How much yttrium brings polar HfO₂ below monoclinic HfO₂ in free energy, and how well do five supercell values fix that amount?

Question

I want the Y content at which the polar orthorhombic phase (o) of HfO₂ drops below the monoclinic phase (m) in free energy, for a transformation that leaves the composition unchanged. I have values of the kind a supercell calculation yields. They are made up for the exercise and rounded, so what follows from them describes a model and is no property of real hafnia.

Each cell has N = 108 cations, of which j are Y, and it contains j/2 oxygen vacancies. The Y fraction is x = j/N. The quantity D is the free energy of the polar cell minus that of the monoclinic cell, divided by N, at T = 900 K and zero stress, without configurational entropy. Each D has an independent Gaussian error with standard deviation σ = 1.0 meV, rounding included.

   j     x (%)     D (meV)
   0     0      36.5
   2     1.85      27.7
   4     3.70      21.9
   6     5.56      13.1
   8     7.41      6.9

None of the values is negative. Can I still infer a threshold? Which parameters do these data determine, why should the entropy of mixing drop out, and how do the errors in D carry through to the result?

Answer

A threshold follows once a model connects the five points. I derive the model first, then infer its parameters and their errors.

1. Premises

(a) Y is treated as a trivalent ion on a tetravalent Hf site, and one oxygen vacancy compensates every two Y. Doping thus replaces a unit HfO₂ by a unit YO₁.₅.

(b) Two uniform phases are compared at the same temperature, at zero stress and at the same x, with no interface energy. Equal x is what "partitionless" means: Y is not redistributed between the phases.

(c) The dopants are dilute, in the sense that each Y with its half vacancy adds a fixed amount to the free energy of a given phase. This is taken to hold from x = 0 up to the threshold.

(d) The configurational entropy per cation is the same smooth function s(x) in both phases.

(e) The free energies per cation of the undoped phases obey g_o > g_m.

Let Φ_p(j) be the free energy of a cell of phase p (m or o) with j dopants, without configurational entropy, so that Φ_p(0) = N g_p. Define the solution energy per Y as

   E_p = [Φ_p(j) − Φ_p(0)]/j − Δμ,   Δμ = μ(YO₁.₅) − μ(HfO₂).

The chemical potentials μ belong to the reservoirs that supply YO₁.₅ and take up HfO₂. By convention the same reservoirs serve both phases. By (c), E_p does not depend on j. Solving for Φ_p(j), dividing by N and adding the configurational term gives the free energy per cation:

   G_p(x) = g_p + x(E_p + Δμ) − T s(x).   (1)

2. The threshold

Subtract (1) for the two phases at equal x. The reservoir term cancels by the convention, and the entropy cancels by (d). What remains is the quantity in your table:

   G_o − G_m = D(x) = a − b x,   a = g_o − g_m,   b = E_m − E_o.   (2)

The free energies cross at

   x* = a/b = (g_o − g_m)/(E_m − E_o).   (3)

Since a > 0, a value b ≤ 0 leaves D positive at every x ≥ 0. A threshold therefore exists only if E_m > E_o, that is, if the dopant costs more in the monoclinic phase. This condition is not sufficient: x* < 1 requires b > a, and x* must also lie in the range where (c) holds. Within that range the polar phase is the lower of the two for x > x*.

Adding one constant to both g_p, or another to both E_p, leaves (2) unchanged. Your data can thus determine the two differences a and b, but none of the four energies separately.

The constraint of equal x matters. At mean composition x*, put half the cations into polar material of composition x* + ε and half into monoclinic material of composition x* − ε. The free energy per cation changes, to first order in ε, by

   (ε/2)(dG_o/dx − dG_m/dx) = −bε/2,

which is negative for ε > 0. If Y is free to move between the phases, a mixture with Y-rich polar regions therefore lies below either uniform phase. Equation (3) is the threshold for a transformation in which that redistribution is suppressed.

The choice of reservoirs matters too. Suppose each solution energy is referred to its own host, so that μ(HfO₂) is replaced by g_p. The new energies are E′_p = E_p + g_p − μ(HfO₂), their difference is E′_m − E′_o = b − a, and the same threshold reads

   x* = a/(a + E′_m − E′_o).

Inserting the primed energies directly into (3) would give a/(b − a) = x*/(1 − x*), which is too large.

3. Inferring a and b

Number the n = 5 points by i. Let ⟨x⟩ and ⟨D⟩ be the plain means, and define

   u_i = x_i − ⟨x⟩,   S = Σ u_i².

For independent Gaussian errors of equal size, the maximum-likelihood line minimises Σ(D_i − a + b x_i)². Setting the derivatives with respect to a and b to zero, and using Σu_i = 0, gives

   b = −Σ u_i D_i / S,   a = ⟨D⟩ + b⟨x⟩,   x* = ⟨x⟩ + ⟨D⟩/b.   (4)

From here on a, b and x* denote these estimates. Your table has ⟨x⟩ = 3.70 %, S = 0.00343 (with x as a fraction) and ⟨D⟩ = 21.22 meV. Hence

   g_o − g_m = 36.0 meV per cation,
   E_m − E_o = 399 meV per Y,
   x* = 9.03 % of the cations.

The residuals D_i − (a − b x_i) are, in the order of the table, 0.52, -0.90, 0.68, -0.74 and 0.44 meV. Their squares, summed and divided by σ², give χ² = 2.28. This is below the expectation value n − 2 = 3 for a correct line, so the scatter gives no reason to reject (2). The threshold lies beyond your last point and is an extrapolation that rests on (c).

4. How the random errors carry through

Both ⟨D⟩ and b are linear in the data, with coefficients 1/n and −u_i/S. For independent errors this gives

   Var⟨D⟩ = σ²/n,   Var b = σ²/S,   Cov(⟨D⟩, b) = −σ² Σu_i/(nS) = 0.

Because a = ⟨D⟩ + b⟨x⟩ contains b, the two physical parameters are correlated:

   Var a = σ²(1/n + ⟨x⟩²/S),   Cov(a, b) = σ²⟨x⟩/S.

The standard errors are σ_a = 0.77 meV and σ_b = 17 meV, and the correlation coefficient is 0.82.

For the threshold, differentiate the last form in (4) with respect to one datum. With u* = x* − ⟨x⟩ = ⟨D⟩/b,

   w_i = ∂x*/∂D_i = (1/b)(1/n + u* u_i/S).   (5)

To first order, an error of +σ in a single point moves the threshold by σ w_i:

   j     shift of x* (percentage points)
   0     -0.094
   2     -0.022
   4     0.050
   6     0.122
   8     0.194

The point nearest the crossing has the largest weight. The undoped point has a negative weight: raising it increases a, but it steepens the fitted line by a larger fraction, so the crossing moves to lower x.

The variance of x* is σ² Σw_i². The cross term vanishes because Σu_i = 0, which leaves, to first order in the errors,

   σ_x = (σ/b) √(1/n + u*²/S).   (6)

The first term under the root is the uncertainty in the height of the line. The second is the uncertainty in its slope, multiplied by the distance from the centre of the data to the crossing. Your data give σ_x = 0.25 percentage points.

Adding the relative errors of a and b in quadrature would give 0.43 percentage points. That overstates the error, since it omits the term −2 Cov(a, b)/(ab) in the squared relative error of a/b. Positively correlated errors in numerator and denominator partly cancel.

5. An interval without linearisation

The ratio a/b is nonlinear in the data, but a confidence interval can be built from a linear quantity. Let ξ be the true threshold and u = ξ − ⟨x⟩. The fitted line at ξ has the value ⟨D⟩ − b u. If the model holds, this is a Gaussian variable with mean zero and variance σ²(1/n + u²/S). With probability erf(z/√2), therefore,

   (⟨D⟩ − b u)² ≤ z²σ²(1/n + u²/S).

Divide by b² and put γ = (zσ_b/b)². The condition becomes

   (1 − γ)u² − 2u*u + u*² − γS/n ≤ 0.

For γ < 1 it holds between the two roots, so the limits for ξ are

   ξ± = ⟨x⟩ + [u* ± √(γu*² + γ(1 − γ)S/n)]/(1 − γ).   (7)

For γ ≥ 1 the quadratic no longer opens upward, and the allowed set is unbounded. A positive estimate b thus yields a bounded interval only if b > zσ_b. This is the form that the condition E_m > E_o takes for data with errors.

Here b/σ_b = 23.3. For z = 2, which corresponds to 95.4 % confidence, γ = 0.0073 and the interval runs from 8.56 % to 9.58 %. All of it lies above your last point.

The interval (7) can be read from a plot of your five values with the fitted line a − bx and its limits a − bx ± zσ√(1/n + u²/S), where u = x − ⟨x⟩, z = 2 and σ = 1.0 meV. The band between the limits is narrowest at ⟨x⟩ and widens as the line is extrapolated beyond the data. The line crosses D = 0 at x* = 9.03 %, and the lower and upper limits cross it at ξ₋ = 8.56 % and ξ₊ = 9.58 %.

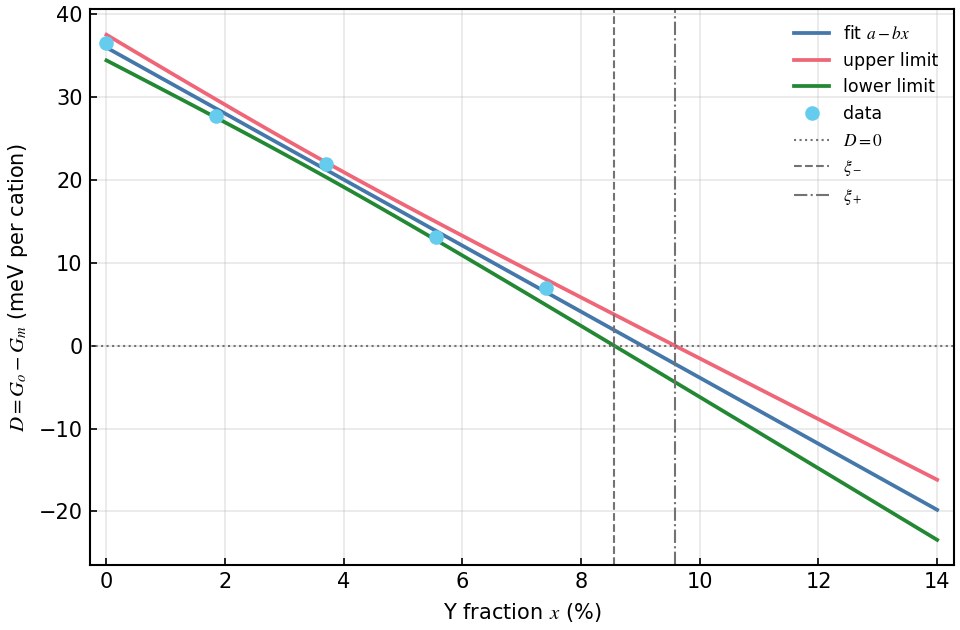

6. Errors that the residuals cannot reveal

An error that is itself linear in x is absorbed by the fit and leaves χ² unchanged. There are two independent kinds.

A common offset δ in all D values changes a to a + δ and leaves b alone, so it moves x* by δ/b. An assumed offset of 3 meV per cation moves the threshold by 0.75 percentage points, more than twice σ_x. Further points with the same offset do not reduce this shift.

A missing contribution η to b changes the threshold to a/(b + η). A violation of premise (d) can produce one. Let the x/2 vacancies per cation be spread at random over ν_p equivalent oxygen sites per cation, with the cation entropy the same in both phases. With y = x/(2ν_p), their entropy is

   −k_B ν_p [y ln y + (1 − y) ln(1 − y)] ≈ (k_B x/2)[1 + ln(2ν_p/x)]

for y ≪ 1, where k_B is Boltzmann's constant. The polar phase then has the extra entropy (k_B x/2) ln(ν_o/ν_m), which adds −ηx to G_o − G_m, with

   η = (k_B T/2) ln(ν_o/ν_m).

For an assumed ratio ν_o/ν_m = 2, η = 26.9 meV and the threshold falls to 8.46 %. Your D values exclude configurational entropy, so they cannot test (d).

7. What the dilute premise contributes

To relax (c), allow a term quadratic in x, representing interactions between dopants. With u = x − ⟨x⟩, write

   D = ⟨D⟩ − b u + q P(u),   P(u) = u² − S/n.

The definition of P gives ΣP(u_i) = 0, and the equal spacing of your points gives Σu_i P(u_i) = 0. The estimates ⟨D⟩ and b therefore keep their values, although −b now means the slope at ⟨x⟩. The new coefficient is uncorrelated with both:

   q = Σ P(u_i) D_i / Q,   σ_q = σ/√Q,   Q = Σ P(u_i)².

The result is q = 0.46 ± 0.78 eV, which is compatible with zero. The first crossing of the parabola is at

   u_q = 2C/[b + √(b² − 4qC)],   C = ⟨D⟩ − qS/n.

To first order, an error in the height of the curve at u_q moves this root by that error divided by the magnitude of the slope, b − 2q u_q. The three uncorrelated coefficients then give the standard error

   σ √(1/n + u_q²/S + P(u_q)²/Q)/(b − 2q u_q).

The threshold becomes ⟨x⟩ + u_q = 9.31 ± 0.63 %. Its shift from the straight-line value is smaller than this error, but the error is more than twice σ_x.

Under premises (a) to (e), your data thus give x* = 9.03 ± 0.25 % Y per cation. If the curvature has to be inferred from the same five points, they give 9.3 ± 0.6 %.